## Bloch wall in an L1₀ FePt model

**Problem.** I model L1₀ FePt as an infinite ferromagnetic continuum at room temperature, with no applied field. Its easy axis $z$ is assumed to lie along the $c$ axis. A 180° wall has its normal $x$ along the $a$ axis of the two-atom cell, and the magnetisation varies along $x$ alone. The data are:

- assumed exchange stiffness $A$ = 10⁻¹¹ J/m
- assumed anisotropy constant $K$ = 5 × 10⁶ J/m³
- cell edge $a$ = 2.7268 Å (compiled value, S. Sawada 2023)

I want the wall profile, its conventional width, its energy per area, and the largest turn of the magnetisation from one cell to the next.

**Energy.** I write the unit magnetisation as $\mathbf m=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta)$, with $\theta\to0$ at $x\to-\infty$ and $\theta\to\pi$ at $x\to+\infty$. My convention for the energy density is $A|\mathbf m'|^2+K\sin^2\theta$ plus the dipolar term, where a prime means $d/dx$. With saturation magnetisation $M_s$, the energy per wall area is

$$\sigma=\int_{-\infty}^{\infty}\left[A\left(\theta'^2+\sin^2\theta\,\varphi'^2\right)+K\sin^2\theta+\tfrac12\mu_0M_s^2m_x^2\right]dx .$$

The dipolar term follows from $H_x=-M_sm_x$. Both it and the $\varphi'^2$ term are non-negative, and both vanish for constant $\varphi=\pi/2$. The magnetisation then turns in the wall plane, which is the Bloch wall.

**Minimum.** I complete the square in what remains:

$$A\theta'^2+K\sin^2\theta=\left(\sqrt A\,\theta'-\sqrt K\sin\theta\right)^2+2\sqrt{AK}\,\theta'\sin\theta .$$

The last term integrates to $2\sqrt{AK}\,[-\cos\theta]_0^\pi=4\sqrt{AK}$ for every profile with these end values. The square is non-negative, so $\sigma\ge4\sqrt{AK}$. Equality requires

$$\theta'=\frac{\sin\theta}{\delta},\qquad \delta=\sqrt{A/K}.$$

Separating variables gives $\ln\tan(\theta/2)=x/\delta$, with the wall centre placed at $x=0$. Hence

$$\theta(x)=2\arctan e^{x/\delta},\qquad \sigma=4\sqrt{AK}.$$

**Width.** At the centre $\theta=\pi/2$ and the slope is $1/\delta$. The tangent there runs from $\theta=0$ to $\theta=\pi$ over the distance $w=\pi\delta$, which I take as the conventional width.

Position $x$ runs across the wall in the plot of $\theta(x)$, with $A$ = 10⁻¹¹ J/m and $K$ = 5 × 10⁶ J/m³ held fixed. The central tangent reaches the end values at $x=\pm w/2$, where the profile itself is still 23.5° short of them. The conventional width thus covers the steep part of the turn and leaves out the tails.

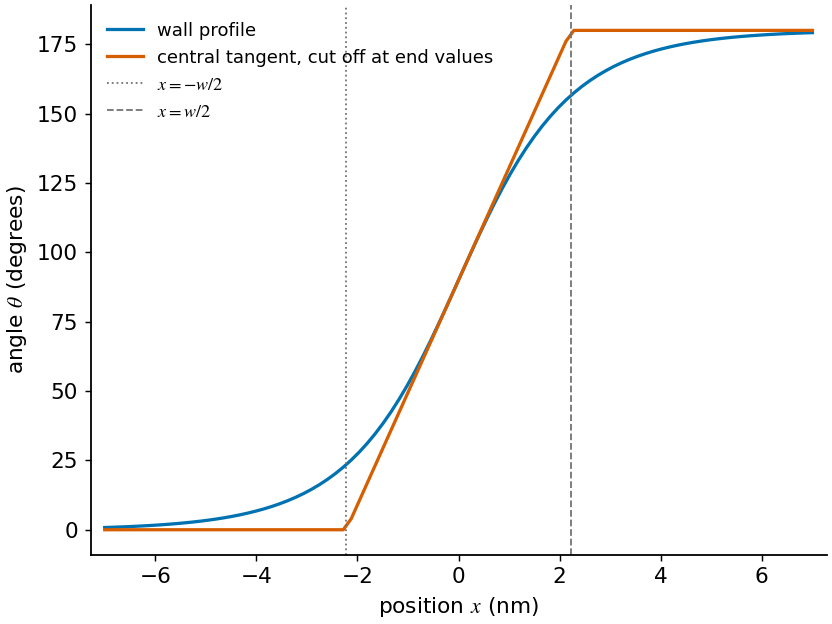

**Numbers.**

- $\delta=\sqrt{A/K}$, with units $\sqrt{(\mathrm{J/m})/(\mathrm{J/m^3})}=\mathrm m$, is 1.41 nm.
- $w=\pi\delta$ is 4.44 nm, or $w/a$ = 16.3 cell edges.
- $\sigma=4\sqrt{AK}$, with units $\sqrt{(\mathrm{J/m})(\mathrm{J/m^3})}=\mathrm{J/m^2}$, is 0.0283 J/m².

**Turn per cell.** Since $\theta'\le1/\delta$, two points a distance $a$ apart differ in angle by at most $a/\delta$ = 0.193 rad, or 11.0°.

**Energy inside the width.** The profile has $\sin\theta=1/\cosh(x/\delta)$, so the energy density is $2K/\cosh^2(x/\delta)$. The share within $|x|<w/2$ is therefore $\tanh(\pi/2)$ = 91.7 %, whatever the values of $A$ and $K$.

**Result.** For the assumed $A$ and $K$, the model wall is 4.44 nm wide and costs 0.0283 J/m².